# Why the logarithm's average vanishes

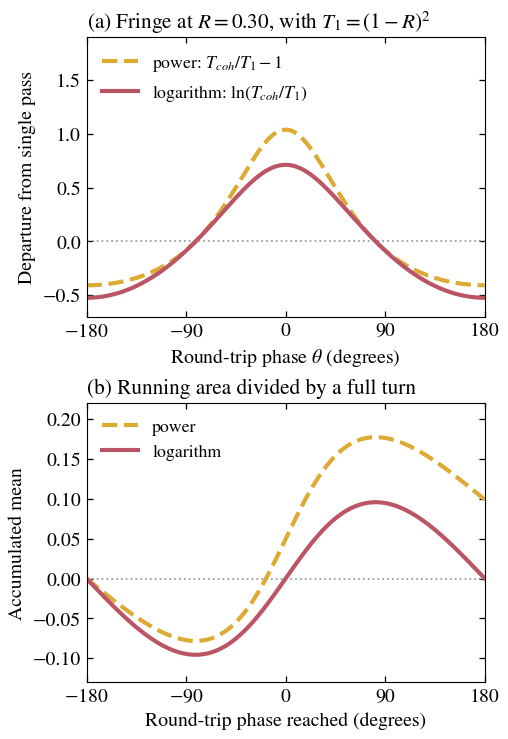

The new curves are for an ideal transparent wafer in light of one wavelength. Each face reflects a share $R = 0.30$ of the power. Some light bounces inside before leaving, and these late waves interfere with the light that went straight through. $T_{coh}$ is the transmittance with all of them included, $T_1$ that of the straight-through light alone. The phase $\theta$ is what a wave gains in one trip back and forth.

What caught my eye is the right-hand edge of (b). The solid curve comes home to the dotted line, and the dashed one doesn't. Yet in (a) the solid curve rises further above zero than it ever sinks below. Is the cancellation exact, or just close?

**Idea: pair up points half a turn apart.** The solid curve is

$$f_R(\theta) = -\ln(1 - 2R\cos\theta + R^2).$$

Half a turn later the cosine changes sign. Adding logarithms multiplies the brackets, and the product simplifies:

$$f_R(\theta) + f_R(\theta + 180^\circ) = -\ln(1 - 2R^2\cos 2\theta + R^4).$$

That is the same kind of fringe again, with $R$ replaced by $R^2$ and running twice as fast.

**Quick test.** At $\theta = 0$ the pair should add up to $-2\ln(1 - 0.09) = 0.19$. So I read the solid curve's top and its bottom in (a) and add them, signs included. It works, as closely as I can read the axis.

Now the average. Each pair shares its sum between two points, so the mean for $R$ is half the mean for $R^2$. That is a quarter of the mean for $R^4$, and so on. The reflectance shrinks from 0.30 to 0.09 to 0.0081, heading for a wafer with no reflections, whose fringe is flat at zero. The mean must therefore be exactly zero, and the same argument works for any $R$ below 1. The tall, narrow crest and the shallower, wider trough have to balance.

**Why doesn't the dashed curve balance?** It averages power, and over a full turn the interference between different waves cancels, leaving their separate powers to add. Each extra round trip includes two reflections, so it multiplies the power by $0.30^2 = 0.09$:

$$1 + 0.09 + 0.09^2 + \dots = \frac{1}{0.91}.$$

Subtract the 1 for the straight-through light, and the remainder is the height at which the dashed curve ends in (b).

So the late light is present in both curves. Averaging the power keeps its contribution. Taking the logarithm at every phase first, then averaging, gives exactly the logarithm of a single pass. For that, an instrument has to resolve the fringes: once they have blurred together, the power has already been averaged, and a logarithm taken afterwards comes too late.